ESSENTIAL IDEMPOTENCY OF THE YOUNG OPERATOR

The Young operator Y of a tableau satisfies Y² = κY with κ ≠ 0, so Y/κ is a projector. This guide derives κ, shows that Y generates an irreducible left ideal, and projects a three-electron function. At each "Predict", cover the lines below and answer first.

1. Premises and conventions

Permutations act on 1, …, N, and στ means "first τ, then σ". The group algebra A consists of all sums x = Σ x_σ σ with complex coefficients x_σ. The identity permutation is e.

A shape λ is a list of row lengths λ₁ ≥ λ₂ ≥ … with sum N, drawn as left-aligned rows of boxes. A tableau T of shape λ has each number 1, …, N in one box. The tableau σT has σ(i) wherever T has i.

Let P be the group of permutations that keep every number in its row of T, and Q the group that keeps every number in its column. Define

R = Σ p over p in P,
C = Σ sgn(q) q over q in Q,
Y = CR.

Three facts follow.

(a) For p in P and q in Q, pR = Rp = R and qC = Cq = sgn(q) C, because multiplication by a group element reorders the sum.

(b) P and Q share e alone, since a number that keeps both its row and its column keeps its box. If qp = q′p′, then q′⁻¹q = p′p⁻¹ lies in both groups, so q = q′ and p = p′. The products qp are therefore all different, and the coefficient of e in Y is 1.

(c) The row group of σT is σPσ⁻¹, and its column group is σQσ⁻¹. Hence R_σT = σRσ⁻¹ and C_σT = σCσ⁻¹, where the index names the tableau.

2. A pair that kills the product

Take tableaux T of shape λ and T′ of shape μ. Suppose two numbers i and j share a column of T and a row of T′.

Predict: what is C_T R_T′?

Put t = (ij). By (a), t R_T′ = R_T′ and C_T t = −C_T. Therefore

C_T R_T′ = C_T (t R_T′) = (C_T t) R_T′ = −C_T R_T′,

so the product is zero. In the same way, R_T C_T′ = 0 if two numbers share a row of T and a column of T′.

3. What follows if there is no such pair

Suppose no two numbers share a column of T and a row of T′. Each row of T′ then places at most one number in each column of T, so the first k rows of T′ place at most k numbers in each column. The sum over columns of min(k, column length) is the number of boxes in the first k rows of T. Hence, for every k,

μ₁ + … + μ_k ≤ λ₁ + … + λ_k.   (1)

Now let the shapes be equal. The first row of T′ has λ₁ numbers in different columns of T, and T has λ₁ columns, so there is one number in each. Move them to the first row of T by permutations within columns. The λ₂ numbers of the second row of T′ now lie below the first row, in different columns. There are λ₂ columns with a second box, so these numbers can be moved to the second row without disturbing the first. Continuing downwards gives a q in Q for which qT and T′ have the same numbers in each row.

Apply this to T′ = σT. Some element of the row group of σT, which by (c) has the form σpσ⁻¹ with p in P, turns σT into qT:

qT = σpσ⁻¹ σT = σpT, so q = σp and σ = qp⁻¹.

Thus, if σ is not a product of an element of Q and an element of P, some pair shares a column of T and a row of σT.

4. The sandwich rule

Predict: for a single permutation σ, which multiples of Y can CσR be?

By (c), CσR = C R_σT σ. If σ is not of the form qp, sections 2 and 3 make this zero. If σ = qp, then (a) gives CqpR = sgn(q) CR = sgn(q) Y. The possible multiples are 0, 1 and −1. By linearity, every x in A obeys

C x R = ξ(x) Y, with ξ(x) = Σ sgn(q) x_qp over q in Q and p in P.   (2)

Since YxY = C(RxC)R, rule (2) applied to the element RxC gives

Y x Y = ξ(RxC) Y.   (3)

The choice x = e gives Y² = κY with κ = ξ(RC).

5. The value of κ

Predict: which trace would reveal κ without expanding RC?

Consider the linear map x → xY on A. Its trace can be found in two ways.

In the basis of the N! permutations, σ is sent to σY. The coefficient of σ in σY equals the coefficient of e in Y, which is 1. The trace is N!.

Next, let f^λ be the dimension of the left ideal AY, the set of all xY. Choose a basis of AY and extend it to A. The map sends every vector into AY, so the added basis vectors contribute nothing to the trace. On AY itself, (xY)Y = xY² = κ xY, so each of the f^λ basis vectors contributes κ. The trace is κ f^λ.

Equating the two results gives κ f^λ = N!, hence κ ≠ 0 and

Y² = (N!/f^λ) Y.   (4)

The number f^λ depends on the shape alone: by (c), AY_σT = AσYσ⁻¹ = AYσ⁻¹, which has the same dimension as AY. The element Y/κ is idempotent, because (Y/κ)² = κY/κ² = Y/κ.

6. Different shapes

Let Y_λ = C_λ R_λ and Y_μ = C_μ R_μ belong to tableaux T and T′ of different shapes. For any x,

Y_λ x Y_μ = C_λ (R_λ x C_μ) R_μ.   (5)

Predict: two products in (5) could vanish, the inner one and the outer one. Does one of them suffice for all pairs of shapes?

For the outer product, C_λ σ R_μ = C_λ R_σT′ σ. By sections 2 and 3 this is zero for every σ unless (1) holds for all k. For the inner product, R_λ σ C_μ = R_λ C_σT′ σ. The same counting with the two tableaux exchanged makes this zero for every σ unless λ₁ + … + λ_k ≤ μ₁ + … + μ_k for all k.

If both sets of inequalities held, all partial sums would agree and the shapes would be equal. For different shapes at least one set fails, so the corresponding product vanishes. The argument uses both products, and

Y_λ x Y_μ = 0 for every x in A, if λ ≠ μ.   (6)

7. The left ideal AY is irreducible

Let M be a left ideal contained in AY. By (3), every element of YM is a multiple of Y. There are two cases.

First case: YM contains a nonzero multiple of Y. Since YM lies in M, Y is in M, and therefore M = AY.

Second case: YM = 0.

Predict: what does this say about the product of two elements of M?

Every element of M has the form xY, so m m′ = xYm′ = 0 for all m and m′ in M. Define m* = Σ (m_σ)* σ⁻¹, with complex-conjugated coefficients. This operation reverses products, and the coefficient of e in m*m is Σ |m_σ|². The element h = m*m lies in M and satisfies h* = h, so h*h = h² = 0. Its coefficient of e gives Σ |h_σ|² = 0, hence h = 0. The same argument applied to m*m = 0 gives m = 0. Thus M = 0.

The left ideal AY therefore contains no left ideals except 0 and itself: it is irreducible. Ideals of different shapes are inequivalent, because Y_λ sends the element Y_λ of AY_λ to κY_λ ≠ 0, whereas by (6) it sends all of AY_μ to zero.

8. From the algebra to wavefunctions

Let s_i be the position vector of electron i. Permutations act on functions by

(σΦ)(s₁, …, s_N) = Φ(s_σ(1), …, s_σ(N)),

which obeys σ(τΦ) = (στ)Φ. The map v → vΦ from AY to functions respects multiplication from the left, so its kernel is a left ideal inside AY. By section 7 the kernel is AY or 0. Hence either YΦ = 0, or YΦ and its permuted copies span an irreducible space of dimension f^λ and type λ.

9. Illustration: a Hylleraas-type function for Li

Lithium has N = 3 electrons. Take shape [2,1] with first row 1 2 and second row 3. Then R = e + (12), C = e − (13), and with (13)(12) = (123), the cycle 1 → 2 → 3 → 1,

Y = e + (12) − (13) − (123).

Predict: what is κ?

From (2), ξ(x) = x_e + x_(12) − x_(13) − x_(123). Since RC = e + (12) − (13) − (132), ξ(RC) = 1 + 1 + 1 = 3. Equation (4) then gives f^λ = 6/3 = 2.

Put the nucleus at the origin and measure lengths in Bohr radii. With r_i = |s_i| and r₁₂ = |s₁ − s₂|, take the unnormalised spatial function

Φ(s₁, s₂, s₃) = r₃ exp(−a r₁ − b r₂ − d r₃) (1 + k r₁₂),

with assumed parameters a = 3.3, b = 2.4, d = 0.65 and k = 0.3, all in inverse Bohr radii. Evaluate it with the electrons at three points A, B and D on mutually perpendicular axes through the nucleus, at distances 0.4, 0.7 and 1.2. The separation of two points is then the square root of the sum of their squared distances.

The four terms of Y require

Φ(A,B,D) = 0.03401
(12)Φ: Φ(B,A,D) = 0.02596
(13)Φ: Φ(D,B,A) = 0.001552
(123)Φ: Φ(B,D,A) = 0.002435

With G = YΦ, adding the first two and subtracting the last two gives G(A,B,D) = 0.05599.

Predict: what will a second application of Y give at the same point?

The same four-term rule, now applied to G, requires

G(A,B,D) = 0.05599
G(B,A,D) = 0.04632
G(D,B,A) = −0.05599
G(B,D,A) = −0.009671

and yields

(Y²Φ)(A,B,D) = G(A,B,D) + G(B,A,D) − G(D,B,A) − G(B,D,A) = 0.1680.

This is 3 G(A,B,D), as (4) demands. The projected function YΦ/3 has the value 0.01866 at this point, and applying Y/3 again leaves that value unchanged. Because it is not zero, YΦ and its permuted copies span a two-dimensional irreducible space of type [2,1].

Does the factor 3 between YΦ and Y²Φ persist when point D moves? The plot shows Φ, YΦ and Y²Φ at (A,B,D) against the distance of D from the nucleus, with A and B kept at 0.4 and 0.7 Bohr radii and a, b, d and k unchanged. The first application of Y changes the form of the function, giving it a sign change where D is as far out as A, whereas the second only multiplies the result by 3 at every distance.

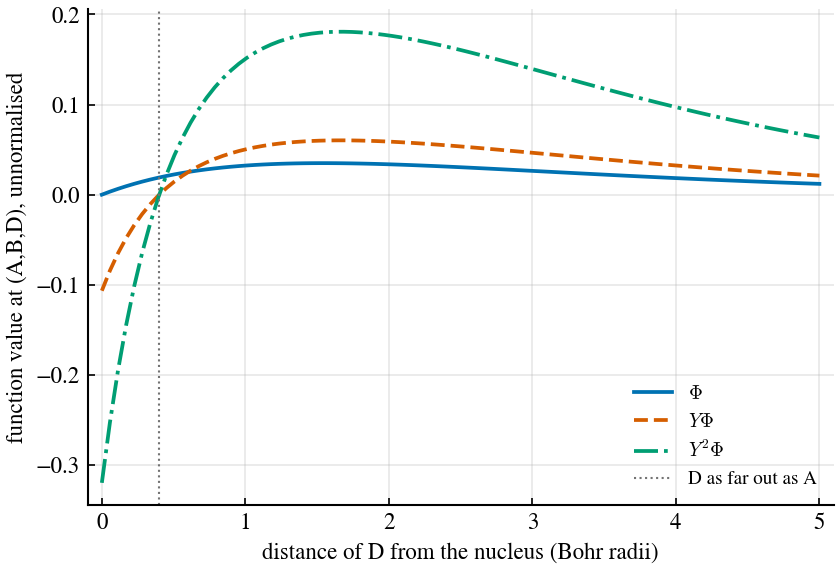

